Dear colleague,

The rest height of your hollow glass sphere, the ring-down of its vertical oscillation and the voltage across the sheath determine, together with a law for the gas drag, four unknowns: the thickness of the sheath, its charge density, and the charge and mass of the sphere. I derive here the formulas that lead from your readings to these unknowns and to the electric field at the sphere, and then I follow each reading error through them. The readings I use are made up for this exercise and rounded as data are.

\paragraph{The readings.}
A horizontal electrode lies beneath an argon plasma. The height $z$ is measured upward from the electrode, gravity acts downward with $g=9.81$~m/s$^2$, and all formulas are in SI units. The gas is at rest at $T=300$~K, and its atoms have the mass $m_a=39.95$~amu. Its pressure is $p=(2.00\pm 0.05)$~Pa. The sheath voltage, defined as the potential of the sheath edge minus that of the electrode, is $V=(30\pm 1)$~V.

A single sphere floats at the height $h$. You displace it vertically, release it and record its motion. From the record you take the time $\tau$ between one maximum of $z$ and the $N$th maximum after it, with $N=5$, and two swings. By a swing I mean the drop in height from a maximum to the following minimum; $S_0$ starts at the first of the two maxima and $S_N$ at the last. You then repeat this with a second sphere, alone in the same discharge.

\begin{center}
\begin{tabular}{lccc}
\hline
Reading & Sphere 1 & Sphere 2 & Standard error\\
\hline
rest height $h$ (mm) & 7.65 & 6.42 & 0.03\\
time $\tau$ (s) & 0.367 & 0.512 & 0.002\\
swing $S_0$ ($\mu$m) & 595 & 600 & 5\\
swing $S_N$ ($\mu$m) & 180 & 255 & 5\\
outer diameter $D$ ($\mu$m) & 8.0 & -- & 0.2\\
\hline
\end{tabular}
\end{center}

I take all reading errors to be independent and of zero mean, and $g$, $T$ and $m_a$ to be free of error. Sphere 1 is the probe. I keep sphere 2 back for a test of the model.

\paragraph{The model.}
Let the sheath be a plane layer $0<z<d$ with a static, uniform, positive net charge density $\rho$, and let the field vanish at the sheath edge $z=d$. The sphere is a particle of mass $m$ and charge $-Q$, where $Q>0$ changes neither with position nor with time, and it does not disturb the sheath. Three forces act on it in this model: its weight, the electric force and a drag $-b\dot z$ from the neutral gas.

Gauss's law, $dE_z/dz=\rho/\varepsilon_0$, integrated from the edge gives the field, and a second integration gives the voltage:
\begin{equation}
E_z(z)=-\frac{\rho}{\varepsilon_0}(d-z),\qquad
V=\frac{\rho d^2}{2\varepsilon_0}.
\label{field}
\end{equation}
The field points down, so the force on the negative sphere points up, and the equation of motion is
\begin{equation}
m\ddot z=\frac{Q\rho}{\varepsilon_0}(d-z)-mg-b\dot z .
\label{motion}
\end{equation}
The sphere is at rest where the first two terms on the right cancel, at the depth
\begin{equation}
x_0=d-h=\frac{mg\varepsilon_0}{Q\rho}
\label{depth}
\end{equation}
inside the sheath edge. It floats if $x_0<d$, that is, if the electric force at the electrode, $2QV/d$, exceeds its weight. For the displacement $u=z-h$, Eq.~\eqref{motion} becomes
\begin{equation}
\ddot u+\gamma\dot u+\omega_0^2u=0,\qquad
\omega_0=\sqrt{\frac{Q\rho}{\varepsilon_0m}},\qquad
\gamma=\frac{b}{m}.
\label{osc}
\end{equation}
Since the force is linear in $z$, this holds at any amplitude for which the sphere stays between the electrode and the edge. Multiplying $\omega_0^2$ by $x_0$ removes charge, mass and charge density together:
\begin{equation}
x_0=\ell,\qquad \ell\equiv\frac{g}{\omega_0^2}.
\label{ell}
\end{equation}
The frequency thus tells you how far below the sheath edge the sphere sits.

For $\gamma<2\omega_0$ the free motion, with constants $A$ and $\theta$ set by the release, is
\begin{equation}
u(t)=Ae^{-\gamma t/2}\cos(\omega_dt+\theta),\qquad
\omega_d^2=\omega_0^2-\frac{\gamma^2}{4}.
\label{ring}
\end{equation}
If instead you drive the sphere with a force $F\cos\Omega t$, its steady amplitude is $(F/m)[(\omega_0^2-\Omega^2)^2+\gamma^2\Omega^2]^{-1/2}$. For $\gamma^2<2\omega_0^2$ the bracket has its minimum at $\Omega_r^2=\omega_0^2-\gamma^2/2$, which locates the resonance. Both $\omega_d$ and $\Omega_r$ tend to $\omega_0$ when the damping is weak.

\paragraph{What the motion leaves open.}
Equation~\eqref{motion}, divided by $m$, contains the unknowns in the three combinations $d$, $Q\rho/m$ and $b/m$. Two changes of the parameters therefore leave every trajectory as it is. One multiplies $\rho$ by a factor and divides $Q$ by the same factor. The other multiplies $m$, $Q$ and $b$ by a common factor. A separate sighting of the sheath edge would remove neither freedom, because $h$ and $\omega_0$ already fix $d$ through Eq.~\eqref{ell}.

The voltage removes the first freedom, since it fixes $\rho$ once $d$ is known. To remove the second I calculate $b$. I take the mean free path of the gas to be long compared with $D$, and the sphere to move slowly compared with the thermal speed of the atoms. Under these conditions Epstein's drag law gives
\begin{equation}
b=\chi\,\frac{\pi}{3}D^2p\,\sqrt{\frac{8m_a}{\pi k_BT}} ,
\label{drag}
\end{equation}
where the factor $\chi$ describes how atoms leave the surface and equals 1 for specular reflection. I assume $\chi=1.4$. To turn the mass into a wall thickness I treat the sphere as an empty concentric shell with an assumed density $\rho_{\mathrm{glass}}=2500$~kg/m$^3$. The mass and charge below rest on the first assumption and the wall thickness on both, so they are values for this model sphere.

\paragraph{The inversion.}
According to Eq.~\eqref{ring}, a shift of time by $2\pi/\omega_d$ multiplies both $u$ and $\dot u$ by $e^{-\pi\gamma/\omega_d}$. The maxima therefore recur with this period, and successive swings shrink by this factor. Over $N$ periods we have $\omega_d\tau=2\pi N$ and $S_N=S_0e^{-\gamma\tau/2}$. With the abbreviation $L=\ln(S_0/S_N)$,
\begin{equation}
\gamma=\frac{2L}{\tau},\qquad
\omega_0^2=\frac{4\pi^2N^2+L^2}{\tau^2},\qquad
\ell=\frac{g\tau^2}{4\pi^2N^2+L^2}.
\label{inv1}
\end{equation}
Sphere 1 gives $L=1.196$, $\gamma=6.52$~s$^{-1}$, $\omega_0/2\pi=13.63$~Hz and $\ell=1.337$~mm. The swing $S_0$ is smaller than both $\ell$ and $h$, so the recorded motion stays inside the sheath, as Eq.~\eqref{osc} requires.

Next come the sheath and the magnitude $E_0$ of the field at the rest height. From Eqs.~\eqref{field} and \eqref{ell}, and from the balance $QE_0=mg$,
\begin{equation}
d=h+\ell,\qquad
\rho=\frac{2\varepsilon_0V}{d^2},\qquad
E_0=\frac{2V\ell}{d^2},\qquad
\frac{Q}{m}=\frac{g}{E_0}.
\label{inv2}
\end{equation}
These four results contain neither $D$ nor $p$ nor the two assumed parameters. You can therefore use the sphere as a field probe without knowing its mass. The mass follows from the damping, and the charge from the balance of forces:
\begin{equation}
m=\frac{b\tau}{2L},\qquad Q=\frac{mg}{E_0}.
\label{inv3}
\end{equation}
Finally, let $k$ be the ratio of the inner to the outer diameter. The shell has the mass $\rho_{\mathrm{glass}}\pi D^3(1-k^3)/6$, so its wall thickness $w$ is given by
\begin{equation}
w=\frac{D}{2}(1-k),\qquad
1-k^3=\frac{6m}{\pi\rho_{\mathrm{glass}}D^3}.
\label{wall}
\end{equation}
A solution with a cavity exists if the right side of the second equation is less than 1. Your readings give 0.274 for it, and $k=0.899$.

\paragraph{How the errors carry through.}
I write $\delta y$ for the error of a quantity $y$, $\sigma_y$ for its standard deviation and $e_y=\sigma_y/y$ for the relative error, and I work to first order in the errors. The swings enter through $L$, whose error is $\delta L=\delta S_0/S_0-\delta S_N/S_N$. With the same standard error $\sigma_S$ for both swings,
\begin{equation}
e_L=\frac{\sigma_S}{L}\sqrt{\frac{1}{S_0^2}+\frac{1}{S_N^2}} .
\label{errL}
\end{equation}
We are left with six independent inputs, $h$, $\tau$, $L$, $V$, $D$ and $p$. Their relative errors are, in this order, 0.39, 0.54, 2.4, 3.3, 2.5 and 2.5 per cent.

Two ratios govern the propagation: the relative depth $r=\ell/d=0.149$, and the damping parameter $\eta=L^2/(4\pi^2N^2+L^2)=\gamma^2/4\omega_0^2$, which is 0.14 per cent. The logarithmic differentials of Eqs.~\eqref{inv1} and \eqref{inv2} are
\begin{equation}
\begin{aligned}
\delta\ln\ell&=2\,\delta\ln\tau-2\eta\,\delta\ln L,\\
\delta\ln d&=(1-r)\,\delta\ln h+r\,\delta\ln\ell,\\
\delta\ln\rho&=\delta\ln V-2(1-r)\,\delta\ln h-2r\,\delta\ln\ell,\\
\delta\ln E_0&=\delta\ln V-2(1-r)\,\delta\ln h+(1-2r)\,\delta\ln\ell .
\end{aligned}
\label{diffs}
\end{equation}
The factor $1-2r$ joins two effects. A larger $\ell$ places the sphere deeper in the sheath, which raises $E_0$, but it also thickens the sheath, which at fixed voltage lowers the field gradient. For a sphere at mid-height, $r=1/2$, the two cancel, and the errors of the ring-down drop out of $E_0$ to first order.

With $\chi$ held fixed, Eqs.~\eqref{drag} and \eqref{inv3} give
\begin{equation}
\begin{aligned}
\delta\ln m&=2\,\delta\ln D+\delta\ln p+\delta\ln\tau-\delta\ln L,\\
\delta\ln Q&=\delta\ln m-\delta\ln E_0 .
\end{aligned}
\label{diffm}
\end{equation}
For the wall, differentiate the second of Eqs.~\eqref{wall} to get $-3k^2\,\delta k=(1-k^3)(\delta\ln m-3\,\delta\ln D)$, and insert this in $\delta\ln w=\delta\ln D-\delta k/(1-k)$. The result is
\begin{equation}
\delta\ln w=\delta\ln D+\kappa\,(\delta\ln m-3\,\delta\ln D),\qquad
\kappa=\frac{1+k+k^2}{3k^2},
\label{diffw}
\end{equation}
with $\kappa=1.12$ for your sphere.

The errors of $m$ and $E_0$ share the inputs $\tau$ and $L$, and the error of $m$ contains that of $D$. I therefore collect the coefficient of each input before squaring. For any result $X$ write $\delta\ln X=\sum_yJ_{Xy}\,\delta\ln y$, where $y$ runs over the six inputs. Equations~\eqref{diffs} to \eqref{diffw} give these coefficients:
\begin{equation}
\begin{array}{c|cccccc}
J & h & \tau & L & V & D & p\\ \hline
d & 1-r & 2r & -2r\eta & 0 & 0 & 0\\
\rho & -2(1-r) & -4r & 4r\eta & 1 & 0 & 0\\
E_0 & -2(1-r) & 2(1-2r) & -2\eta(1-2r) & 1 & 0 & 0\\
m & 0 & 1 & -1 & 0 & 2 & 1\\
Q & 2(1-r) & 4r-1 & 2\eta(1-2r)-1 & -1 & 2 & 1\\
w & 0 & \kappa & -\kappa & 0 & 1-\kappa & \kappa
\end{array}
\label{jac}
\end{equation}
The row for $Q/m$ is the negative of the row for $E_0$. Products of different input errors average to zero, so that
\begin{equation}
e_X^2=\sum_yJ_{Xy}^2e_y^2,\qquad
\mathrm{cov}(\ln X,\ln X')=\sum_yJ_{Xy}J_{X'y}e_y^2 .
\label{var}
\end{equation}

\paragraph{The inferred parameters.}
Equations~\eqref{inv1} to \eqref{wall}, with the standard errors from Eq.~\eqref{var}, yield
\begin{equation}
\begin{aligned}
d&=(8.987\pm 0.033)\ \mathrm{mm},\\
\rho&=(6.58\pm 0.22)\ \mu\mathrm{C/m^3},\\
E_0&=(9.93\pm 0.35)\ \mathrm{V/cm},\\
Q/m&=(9.88\pm 0.34)\ \mathrm{mC/kg},\\
m&=(184\pm 11)\ \mathrm{pg},\\
Q&=(1.82\pm 0.13)\ \mathrm{fC},\\
w&=(406\pm 16)\ \mathrm{nm}.
\end{aligned}
\label{results}
\end{equation}
The voltage supplies 92 per cent of the variance of $E_0$, so it is the reading to improve if you want a better field. The diameter supplies 67 per cent of the variance of $m$ and 51 per cent of that of $Q$. In the wall thickness its coefficient is just $1-\kappa=-0.12$: the damping measures mass per unit area, and for a thin shell, where $\kappa\to1$, that fixes $w$ whatever the diameter. The relative error of $w$, 4.0 per cent, is accordingly smaller than that of $m$, 6.1 per cent.

The errors in Eq.~\eqref{results} are correlated. For $Q/m$ and $\rho$, Eq.~\eqref{var} gives
\begin{equation}
\mathrm{cov}\Bigl(\ln\frac{Q}{m},\ln\rho\Bigr)=-e_V^2-4(1-r)^2e_h^2+2r(1-2r)e_\ell^2 ,
\label{cov}
\end{equation}
where $e_\ell^2=4e_\tau^2+4\eta^2e_L^2$. The correlation coefficient is $-0.95$. The two quantities are uncertain by 3.5 and 3.4 per cent, but their product is $\varepsilon_0\omega_0^2$ and has the relative error $e_\ell$, or 1.1 per cent. The frequency $\omega_0/2\pi$ has half that relative error, which amounts to 0.074~Hz. The driven resonance is predicted at $\Omega_r/2\pi=13.61$~Hz, below $\omega_0/2\pi$ by less than this error.

The quoted errors do not include the choice of $\chi$. Both $m$ and $Q$ are proportional to it, so specular reflection would turn them into 131~pg and 1.30~fC. The first four lines of Eq.~\eqref{results} would stay as they are.

You can also choose $N$ so as to minimize the error that the swings bring into the mass. At fixed $S_0$ and $\sigma_S$, Eq.~\eqref{errL} reads $e_L=(\sigma_S/S_0)\sqrt{1+e^{2L}}/L$. Its derivative with respect to $L$ has the sign of $(L-1)e^{2L}-1$, which changes once, from negative to positive, at $L=1.11$. As $L$ is proportional to $N$, this corresponds to 4.6 periods for sphere 1. Of the two neighbouring whole numbers, your $N=5$ gives the smaller $e_L$.

The number of periods $N$ is varied continuously in the plot, which shows $e_L$ and the resulting errors $e_m$ and $e_w$ for sphere 1, with $\tau$ and $L$ proportional to $N$ and with $S_0=595$~$\mu$m and the standard errors of all readings held fixed. The errors rise for a short record, in which the swing has hardly decayed, and for a long one, in which the last swing is too small to read well. The minimum between them is shallow, and near it the error of the mass stays well above $e_L$, mainly because of the diameter.

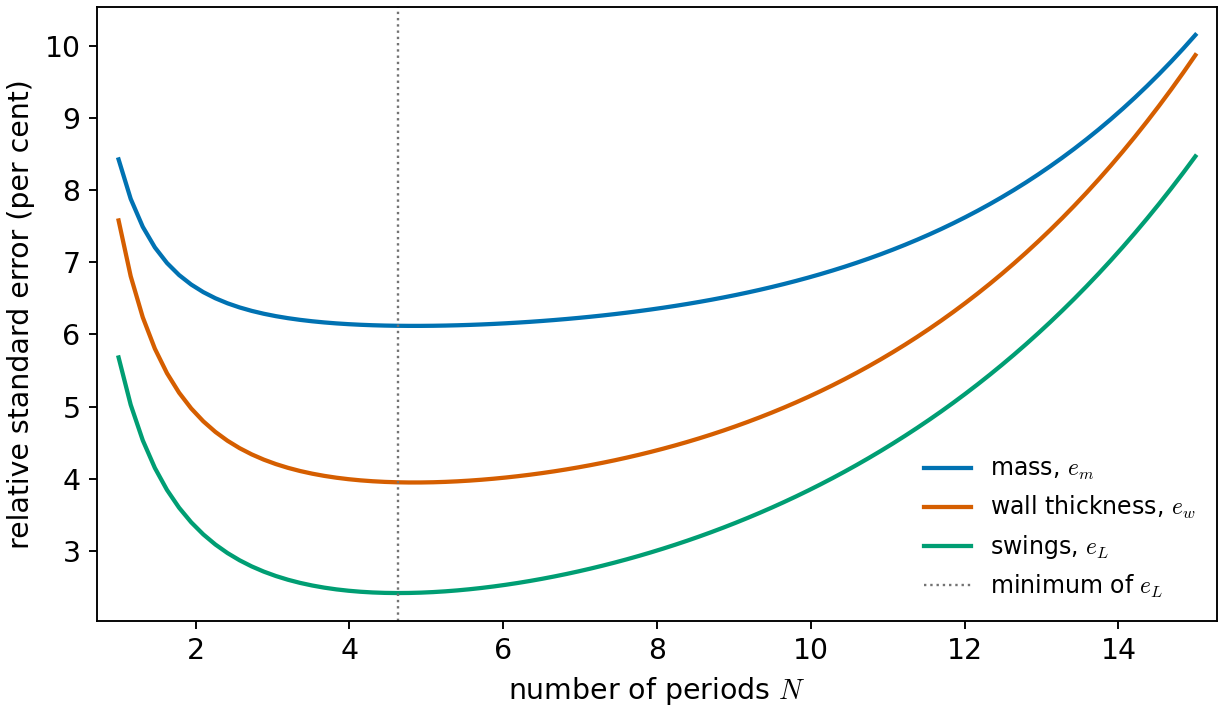

\paragraph{A test of the uniform charge density.}
With $b$ known, sphere 1 supplied four numbers, $h$, $\tau$, $L$ and $V$, for four unknowns, so the model's agreement with them tests nothing about the profile. The second sphere does supply a test: by Eq.~\eqref{ell}, $h+\ell$ must be the same for every sphere in this sheath, whatever its charge and mass. I now label the spheres by subscripts. Equation~\eqref{inv1} gives $\ell_1=(1.337\pm 0.015)$~mm and $\ell_2=(2.604\pm 0.020)$~mm, and hence $h_2+\ell_2=9.024$~mm. This exceeds $h_1+\ell_1$ by 0.037~mm. The standard error of the difference is $(2\sigma_h^2+\sigma_{\ell_1}^2+\sigma_{\ell_2}^2)^{1/2}=0.049$~mm, so the two spheres agree within one standard error.

To see what this agreement implies for the field, let its magnitude at the depth $x=d-z$ be $E=E_w(x/d)^s$, with an unknown exponent $s>0$ and the value $E_w$ at the electrode. The charge density then varies as $x^{s-1}$, the uniform sheath is the case $s=1$, and $V=E_wd/(s+1)$. I keep the charges fixed and now treat the ring-down as a small oscillation, linearized about the rest depth $x_0$. There $QE=mg$, and the restoring force per unit displacement is $Q\,dE/dx=smg/x_0$. Thus $\omega_0^2=sg/x_0$, or $x_0=s\ell$, with $\ell$ still given by Eq.~\eqref{inv1}. Both spheres see the same edge, $d=h_1+s\ell_1=h_2+s\ell_2$, so the exponent and the field at sphere 1 are
\begin{equation}
s=\frac{h_1-h_2}{\Delta},\qquad
E_0=(s+1)\frac{V}{d}\Bigl(\frac{s\ell_1}{d}\Bigr)^{s},\qquad
\Delta=\ell_2-\ell_1 .
\label{power}
\end{equation}
The error of the exponent is
\begin{equation}
\delta s=\frac{\delta h_1-\delta h_2+s\,(\delta\ell_1-\delta\ell_2)}{\Delta}.
\label{errs}
\end{equation}
An offset common to both heights cancels, and at given errors of the four lengths the test sharpens as the spheres float farther apart. Adding the four terms in quadrature, I find $s=0.971\pm 0.039$.

To carry this into the field, differentiate $\ln E_0$ with respect to $s$ at fixed $h_1$, $\ell_1$ and $V$, remembering that $d=h_1+s\ell_1$:
\begin{equation}
\Lambda=\frac{\partial\ln E_0}{\partial s}
=1+\frac{1}{s+1}+\ln\frac{s\ell_1}{d}-(s+1)\frac{\ell_1}{d}.
\label{lam}
\end{equation}
Its value is $-0.718$. Adding $\Lambda\,\delta s$ to the direct dependence on $h_1$, $\ell_1$ and $V$ gives
\begin{equation}
\begin{aligned}
\delta\ln E_0={}&\frac{\delta V}{V}
+\Bigl(\frac{\Lambda}{\Delta}-\frac{s+1}{d}\Bigr)\delta h_1
-\frac{\Lambda}{\Delta}\,\delta h_2\\
&+s\Bigl(\frac{1}{\ell_1}-\frac{s+1}{d}+\frac{\Lambda}{\Delta}\Bigr)\delta\ell_1
-\frac{s\Lambda}{\Delta}\,\delta\ell_2 .
\end{aligned}
\label{errE}
\end{equation}
The five errors on the right are independent, and the sum of their variances leads to $E_0=(10.14\pm 0.46)$~V/cm. Freeing the exponent thus moves the field by less than its standard error in Eq.~\eqref{results}, and it raises the relative error from 3.5 to 4.6 per cent. The mass and the wall thickness keep their values, because they come from the damping rate and Eq.~\eqref{drag}, which do not involve the field profile.

With best regards